# Reading $U$ and the bandwidth off a doped Néel state

## Problem

**Model.** Single-band Hubbard model of an electron-doped copper-oxide plane, $n=1+x$ electrons per site, $T=0$.

- Nested band: $\epsilon_{\mathbf k+\mathbf Q}=-\epsilon_{\mathbf k}$ with $\mathbf Q=(\pi,\pi)$.
- Constant density of states $N$ per site and spin for $-W<\epsilon<W$, hence $2NW=1$.
- On-site repulsion $U$, weak coupling $NU\ll1$.
- Uniform Hartree-Fock Néel state, ordering vector $\mathbf Q$ at every $x$ considered.

**Data.** A calculation held to this uniform state lists $\nu$, the Fermi level measured upward from the middle of the gap. Its $U$ and $W$ are withheld. The readings are made for this exercise and rounded to whole meV.

| $x$ | $\nu$ (meV) |
|---|---|
| 0.01 | 135 |
| 0.02 | 119 |
| 0.03 | 105 |
| 0.04 | 89 |

Errors of $\nu$ are independent, with standard deviation $\sigma=$ 1 meV, rounding included. The dopings carry no error. One further reading is kept for a check: the direct gap $2\Delta$ at $x=$ 0.03 is 189 meV, with an independent standard error of 2 meV.

**Find** $W$, $N$, $U$ and $d\mu/dx$, with errors. Is the uniform state stable?

## Forward relations

**Energy.** Write $\langle n_{i\sigma}\rangle=\tfrac12[n+\sigma(-1)^i m]$ and $\Delta=Um/2$. Spin $\sigma$ then feels the potential $Un/2-\sigma(-1)^i\Delta$. It couples $\mathbf k$ to $\mathbf k+\mathbf Q$ and gives the levels

$$\frac{Un}{2}\pm E,\qquad E(\epsilon)=\sqrt{\epsilon^2+\Delta^2}.$$

Each pair $(\mathbf k,\mathbf k+\mathbf Q)$ is labelled by one $\epsilon$ between 0 and $W$. The added electrons fill the upper band for $\epsilon<q$, so

$$x=2Nq .$$

Pairs with $\epsilon<q$ have both levels full, and their $\pm E$ cancel. Subtracting the double-counted interaction $U(n^2-m^2)/4$ leaves, per site,

$$e=\frac{Un^2}{4}+\frac{\Delta^2}{U}-2N\int_q^W E\,d\epsilon. \tag{1}$$

**Gap equation.** $\partial e/\partial\Delta=0$ with $\Delta\neq0$ gives

$$\frac1{NU}=\int_q^W\frac{d\epsilon}{E}=\operatorname{asinh}\frac W\Delta-\operatorname{asinh}\frac q\Delta. \tag{2}$$

For $\Delta\ll W$ the first term is $\ln(2W/\Delta)$. At $x=0$ this yields

$$\Delta_0=2W e^{-1/(NU)}.$$

At $x>0$, eliminate $U$:

$$\ln\frac{\Delta_0}{\Delta}=\operatorname{asinh}\frac q\Delta
\;\Rightarrow\;\Delta_0=q+\sqrt{q^2+\Delta^2}.$$

The Fermi level lies at $\nu=E(q)=\sqrt{q^2+\Delta^2}$. Therefore

$$\nu=\Delta_0-\frac{x}{2N},\qquad \Delta^2=\Delta_0^2\left(1-\frac{x}{N\Delta_0}\right),\qquad 0<x<N\Delta_0. \tag{3}$$

**Chemical potential.** $\Delta$ is stationary, so $\mu=de/dx$ needs the explicit $x$-dependence of (1) alone:

$$\mu=\frac{U(1+x)}2+\nu,\qquad \kappa\equiv\frac{d\mu}{dx}=\frac U2-\frac1{2N}=-\frac{1-NU}{2N}. \tag{4}$$

The level $\nu$ falls with slope $-1/(2N)$. The Hartree shift of the gap centre gives back $U/2$, which is smaller because $NU<1$. So $\kappa<0$.

## Inversion

**Step 1: straight line.** With $1/(2N)=W$, (3) reads $\nu=\Delta_0-Wx$. Least squares over four equally weighted points, with $\bar x=\tfrac14\sum x_i$ and $S=\sum(x_i-\bar x)^2$:

$$W=\sum_i b_i\nu_i,\quad b_i=\frac{\bar x-x_i}{S};\qquad \Delta_0=\sum_i a_i\nu_i,\quad a_i=\tfrac14+\bar x\,b_i .$$

Results:

- $W=$ 1.52 eV
- $\Delta_0=$ 150 meV
- $N=1/(2W)=$ 0.329 per eV, site and spin

Every residual is smaller than $\sigma$. The range in (3) ends at $N\Delta_0=$ 0.0493, above all four dopings.

**Step 2: repulsion.** Let $L=\ln(2W/\Delta_0)=1/(NU)$. Then

$$U=\frac{2W}{L},\qquad \kappa=-W\left(1-\frac1L\right).$$

Here $L=$ 3.01, so

- $U=$ 1.01 eV
- $\kappa=$ −1.01 eV

## Errors

**Fit parameters.** Since $\sum b_i=0$ and $\sum b_i^2=1/S$,

$$\sigma_W^2=\frac{\sigma^2}{S},\qquad \sigma_{\Delta_0}^2=\sigma^2\left(\frac14+\frac{\bar x^2}{S}\right),\qquad C=\operatorname{cov}(\Delta_0,W)=\frac{\sigma^2\bar x}{S}.$$

Numbers: $\sigma_W=$ 0.045 eV and $\sigma_{\Delta_0}=$ 1.2 meV. The correlation coefficient $C/(\sigma_W\sigma_{\Delta_0})$ is 0.91.

**Derived quantities.** To first order in the errors, any $f(\Delta_0,W)$ has

$$\sigma_f^2=f_\Delta^2\sigma_{\Delta_0}^2+f_W^2\sigma_W^2+2f_\Delta f_W C, \tag{5}$$

where subscripts on $f$ denote derivatives with respect to $\Delta_0$ and $W$. Differentiating,

$$U_W=\frac{2(L-1)}{L^2},\quad U_\Delta=\frac{2W}{\Delta_0L^2},\qquad
\kappa_W=-1+\frac1L-\frac1{L^2},\quad \kappa_\Delta=\frac{W}{\Delta_0L^2}.$$

For $L>1$ both derivatives of $U$ are positive, so the covariance raises $\sigma_U$. Those of $\kappa$ have opposite signs, so it lowers $\sigma_\kappa$.

| quantity | value (eV) | standard error (eV) |
|---|---|---|
| $W$ | 1.520 | 0.045 |
| $\Delta_0$ | 0.1500 | 0.0012 |
| $U$ | 1.010 | 0.022 |
| $\kappa$ | -1.015 | 0.034 |

## Checks

**Held-back gap.** Equation (3) gives $2\Delta=2\sqrt{\Delta_0^2-2\Delta_0Wx}$. Its derivatives are $2\nu/\Delta$ with respect to $\Delta_0$ and $-2\Delta_0x/\Delta$ with respect to $W$, with $\nu$ taken on the fitted line. With (5), the prediction at $x=$ 0.03 is 187.8 meV with standard error 2.1 meV. The reading of 189 meV differs from it by less than the combined standard error.

**Weak-coupling step.** Solving (2) unexpanded, with the inferred $W$ and $U$ at the same doping, gives $2\Delta=$ 188.1 meV. The shift from the expanded result is smaller than the propagated error.

## Stability

The slope $\kappa$ is negative by 30 standard errors. Because $e''(x)=\kappa$ is constant in (4), splitting the plane into equal areas of doping $x\pm\delta$, both within the range of (3), changes the energy per site by

$$\delta e=\frac{e(x+\delta)+e(x-\delta)}2-e(x)=\frac{\kappa\,\delta^2}{2}<0 .$$

The boundary energy per site drops out for large domains, since the model has no long-range repulsion. For domains at $x=$ 0.01 and $x=$ 0.04, $\delta e=$ −0.114 meV per site. The uniform commensurate Néel state of this model is therefore unstable to phase separation.

The chemical potential falls with doping, though less steeply than the Fermi level $\nu$ measured from the middle of the gap. The plot shows the readings of $\nu$ with their fitted line, and $\mu-U/2$ from (4), for fixed $W=$ 1.52 eV, $\Delta_0=$ 150 meV and $U=$ 1.01 eV. The two lines separate by the Hartree shift $Ux/2$, which is too small to reverse the fall.

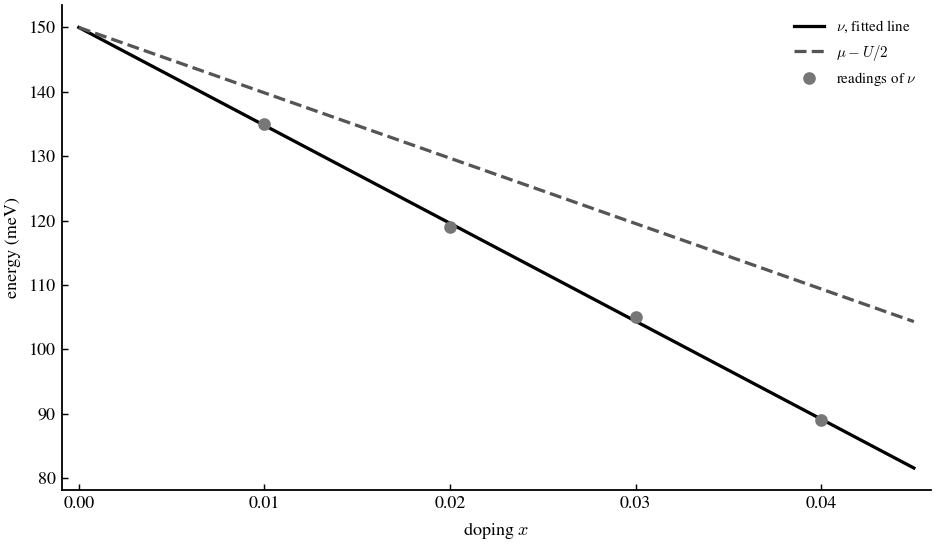

